# Choosing the level separation for a surface state

Consider a tight-binding chain with one s and one p orbital on each site. The p level lies an energy $d$ above the s level, and all hoppings are fixed. While the bands are inverted, the gap holds a state bound to the chain's end, even though the end site has the same orbital energies as every other site.

Suppose this state must lie at least 0.30 eV above the s–p mean, with at least half its weight on the end site. The separation $d$ is the only quantity we may adjust. The dashed line in each panel marks one requirement.

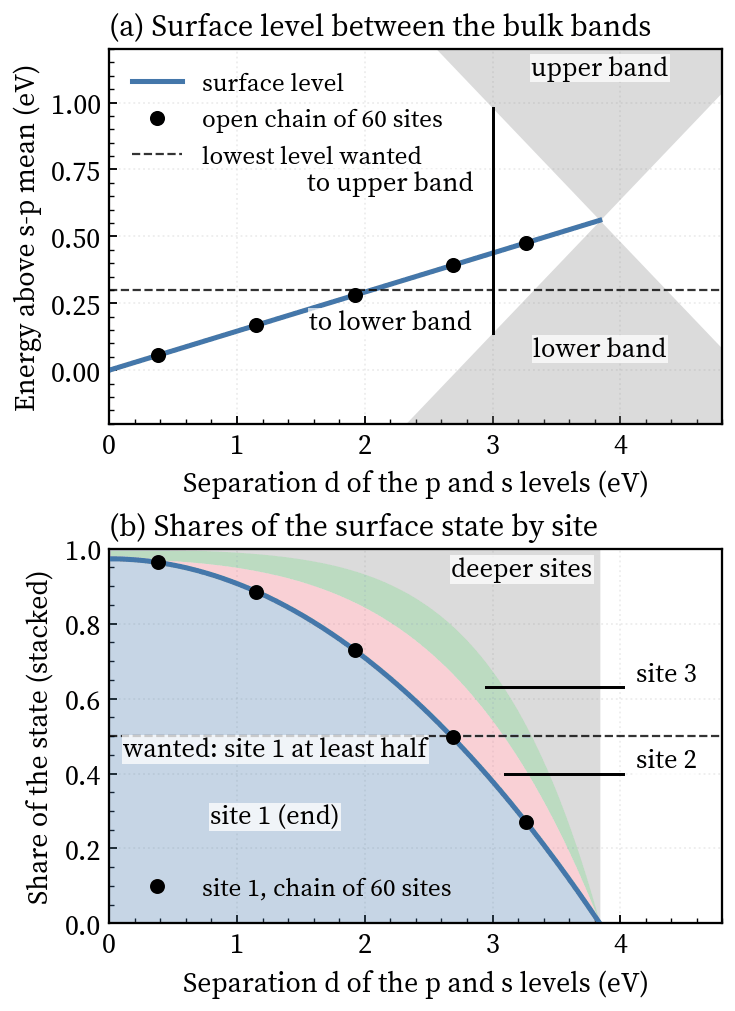

The crossing in (a) gives the smallest usable $d$; the crossing of the blue curve in (b) gives the largest. Read both on the horizontal axes: they enclose a narrow window. If $d$ can be set only to within 0.2 eV, aim for 2.4 eV, which keeps both conditions satisfied across that uncertainty. If $d$ can be set precisely and confinement matters most, move towards the window's lower end.

What changes in the state as we move through this window? The straight line in (a) supplies part of the answer. The orbital energies are $\pm d/2$ about the mean, so the Hellmann–Feynman theorem gives

$$\frac{dE}{dd}=\frac{P_p-P_s}{2},$$

where $E$ is the surface level's energy and $P_p$ and $P_s$ are the state's total p and s shares. The line climbs from zero to about 0.56 eV at $d\approx3.84$ eV, a slope of 0.146. Hence $P_p-P_s\approx0.29$ and, since the shares sum to one, $P_p\approx0.65$.

A constant slope means a constant orbital mixture. Panel (b) shows what does change: weight moves from the end site into the chain. Choosing $d$ therefore trades energy against confinement, while leaving the state's overall s–p character untouched.

Timing: a run of the calculation behind this took 0.91 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
